**Random deposition on GaAs(001): how the specular beam responds to a change**

LECTURER: GaAs(001) is grown at low temperature, and we model the growth as random deposition. GaAs units land on the columns of the surface independently, at the same mean rate on every column, and each unit stays in the column where it lands. One layer is one Ga plane plus one As plane, with height d. The starting surface is flat. The rate is 0.5 layers per second and the deposition lasts 1.6 s, so the coverage is θ = 0.800 layers. The beam is set so that column tops one layer apart scatter with a phase difference φ = π/2.

The question is how the specular intensity I/I₀ responds when we change one thing at a time:

(a) the flux rises by 25 %;
(b) the phase goes from π/2 to π;
(c) the sine of the glancing angle rises by 10 %;
(d) the material arrives in stacks of two units, at the same θ;
(e) the growth rule becomes perfect layer-by-layer filling.

I₀ is the intensity from the flat starting surface at the same phase. For each change, give me the sign before you calculate.

STUDENT: I can't give a sign without a starting formula.

LECTURER: Then we derive it. In the kinematic limit each column sends out one singly scattered wave. We take all these waves to have the same strength. In the specular direction the lateral position of a column adds no phase, so a column of height h layers contributes exp(iφh). For a wide surface the amplitude relative to the flat surface is the mean of exp(iφh) over the height distribution.

STUDENT: Independent arrivals at a constant rate give a Poisson distribution, P(h) = e^(−θ) θ^h / h!.

LECTURER: Yes, and the mean is an exponential series:

A/A₀ = Σ P(h) e^(iφh) = e^(−θ) Σ (θe^(iφ))^h / h! = exp[θ(e^(iφ) − 1)].

The squared modulus keeps twice the real part of the exponent:

I/I₀ = exp[−2θ(1 − cos φ)].

At φ = π/2 the cosine is zero, so I/I₀ = exp(−2θ) = 0.202. That is our baseline.

STUDENT: I don't believe the shape of that curve. After one full layer the surface should be smooth again and the beam should recover.

LECTURER: One layer is the mean height here. At θ = 1 a fraction P(0) = e^(−1) = 0.368 of the columns is still bare, and other columns are already two or more layers high. Now differentiate: d ln(I/I₀)/dθ = −2(1 − cos φ). For any φ that is not a multiple of 2π this is negative and does not depend on θ. The intensity therefore falls at every coverage, and there are no layer oscillations.

**(a) More flux**

STUDENT: A higher flux leaves the atoms less time to find good sites. The surface gets rougher and the beam gets dimmer.

LECTURER: The sign is right for a fixed deposition time, but the reason is not. No unit in this model looks for a site. What does the rate enter?

STUDENT: The coverage, θ = rate × time. More flux in the same time means more material, and the intensity falls with θ.

LECTURER: Now the size. If the flux rises by a fraction g, the exponent 2θ becomes 2θ(1 + g), so the intensity is multiplied by exp(−2θg). With g = 25 % that factor is 0.670, and I/I₀ goes from 0.202 to 0.135.

STUDENT: And if I close the shutter at the same thickness instead?

LECTURER: Then the deposition lasts 1.28 s, θ is unchanged, and so is I/I₀. "More flux" has no definite effect until you say what is held fixed.

**(b) From π/2 to antiphase**

STUDENT: Dimmer, since tops one layer apart now cancel. For the size, I expand the cosine: 2θ(1 − cos φ) ≈ θφ². The phase doubles, so the exponent grows fourfold.

LECTURER: Your expansion assumes a small φ, and neither π/2 nor π is small. Look at what an arrival does. It turns the wave of its column through the angle φ. The part that remains along the old direction is cos φ, so the loss is 1 − cos φ. What is that loss at the two phases?

STUDENT: At π/2 the new wave is perpendicular to the old one, and the loss is 1. At π it is reversed, and the loss is 2. So the exponent doubles.

LECTURER: It goes from 2θ to 4θ, which gives I/I₀ = exp(−4θ). This is the square of the baseline value: 0.202 becomes 0.0408.

STUDENT: Can I undo the change with the shutter?

LECTURER: Yes. The exponent is proportional to the time, so at φ = π half the time, 0.800 s, gives the baseline value 0.202 again.

**(c) A slightly steeper beam**

LECTURER: The waves from two tops that differ in height by d have the phase difference φ = 2kd sin α. Here k = 2π/λ is the wavenumber in vacuum and α is the glancing angle. At a fixed wavelength, raising sin α by 10 % raises φ by the same fraction, from π/2 to 0.550π.

STUDENT: π/2 lies halfway between in-phase and antiphase. A small shift there should do nothing to first order.

LECTURER: Test that with the slope: d ln(I/I₀)/dφ = −2θ sin φ.

STUDENT: At π/2 the sine is 1, so the slope has its largest magnitude there. The halfway point is the most sensitive one. The beam gets dimmer.

LECTURER: Now the size. The shift is δ = 0.157 rad. The slope predicts that the logarithm falls by 2θδ = 0.2513. The full formula uses cos(π/2 + δ) = −sin δ and gives a fall of 2θ sin δ = 0.2503. The intensity is multiplied by 0.779, and I/I₀ becomes 0.157.

STUDENT: Would the same 10 % also dim the beam if I started at antiphase?

LECTURER: Give me the sign first.

STUDENT: At φ = π the sine is zero, so the first-order effect vanishes. And 1 − cos φ has its maximum there, so a small shift either way reduces the loss. The beam gets brighter relative to its own I₀.

LECTURER: Correct. I/I₀ rises from 0.0408 to 0.0441. The same change of angle has opposite signs at the two starting phases.

**(d) Stacks of two units**

LECTURER: Now suppose that each arrival puts two units on the same column, with half as many arrivals, so that θ stays the same.

STUDENT: This one is easy. The number of stacks on a column is Poisson with mean θ/2, and its variance is also θ/2. The height is twice that number, so the height variance is 4 × θ/2 = 2θ instead of θ. The surface is rougher, so the beam is dimmer.

LECTURER: Your variance is right. Check the conclusion by counting losses per arrival, as in (b).

STUDENT: Each arrival now turns the wave through 2φ = π, so it costs 2 instead of 1. But there are half as many arrivals. That gives no change at all?

LECTURER: No change in the intensity. Replace θ by θ/2 and φ by 2φ in the formula:

I/I₀ = exp[−θ(1 − cos 2φ)].

At φ = π/2 this is exp(−2θ) = 0.202, the baseline value.

STUDENT: Yet the variance has doubled. Shouldn't the beam see that?

LECTURER: The beam measures the mean of exp(iφh), and at this phase that mean is not fixed by the variance alone. Take the same stacks to φ = π. Each arrival then turns the wave through 2π, and I/I₀ stays at 1 for every θ, although the surface keeps getting rougher.

**(e) Perfect layer-by-layer filling**

STUDENT: Here I expect my oscillations back, and a brighter beam.

LECTURER: Justify it for the first layer, 0 ≤ θ ≤ 1.

STUDENT: A fraction 1 − θ of the columns has height 0, and a fraction θ has height 1. The amplitude is (1 − θ) + θe^(iφ), so

I/I₀ = 1 − 2θ(1 − θ)(1 − cos φ).

At φ = π/2 this is 1 − 2θ + 2θ². It has its minimum at θ = 1/2 and returns to 1 at θ = 1.

LECTURER: Now compare it with random deposition at the same phase. Taylor's theorem gives

exp(−2θ) = 1 − 2θ + 2θ² − (4/3)θ³e^(−ξ), with some ξ between 0 and 2θ.

STUDENT: The first three terms are exactly the layer-by-layer result, and the remainder is negative. So layer-by-layer growth is brighter at every θ between 0 and 1, but the difference starts at third order.

LECTURER: At our coverage the values are 0.680 for layer-by-layer filling and 0.202 for random deposition. Now repeat change (a) under the new rule, with 25 % more flux in the same time.

STUDENT: The coverage goes from 0.800 to 1.0. We are past the minimum at 1/2, so more material fills the remaining holes. The beam gets brighter, from 0.680 to 1.

LECTURER: Under random deposition the same change took it from 0.202 down to 0.135. The sign of the response to flux thus separates the two growth rules at this coverage.

Between θ = 0.8 and θ = 1.0 the layer-by-layer curve climbs while the random-deposition curve keeps falling. Both curves show I/I₀ against the coverage during the first layer, with the phase held at φ = π/2. Near θ = 0 they run together, because their difference starts only at third order.

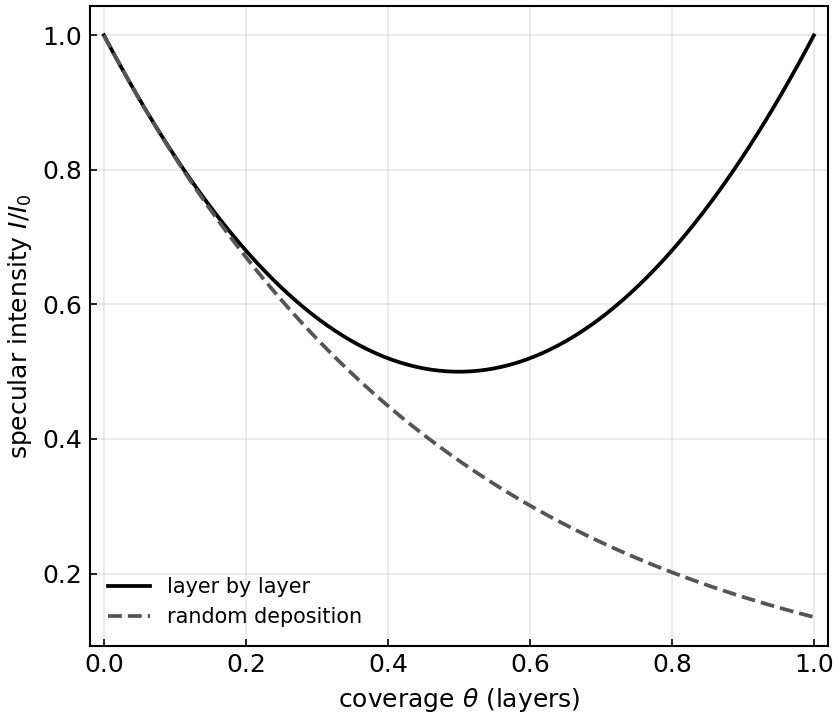

STUDENT: Let me collect the factors by which I/I₀ changes from the baseline, with everything else held fixed:

- (a) 25 % more flux, same time: × 0.670, dimmer.
- (b) Phase π instead of π/2: × 0.202, dimmer.
- (c) sin α larger by 10 %: × 0.779, dimmer.
- (d) Stacks of two units, same θ: × 1, no change.
- (e) Layer-by-layer filling, same θ: × 3.37, brighter.

LECTURER: The first four follow from one rule: multiply the mean number of arrivals per column by the loss 1 − cos(phase turn per arrival), double the product, and put it in a decaying exponential. The fifth does not, because there the arrivals are no longer independent: a column that is already filled takes no further unit until the layer is complete.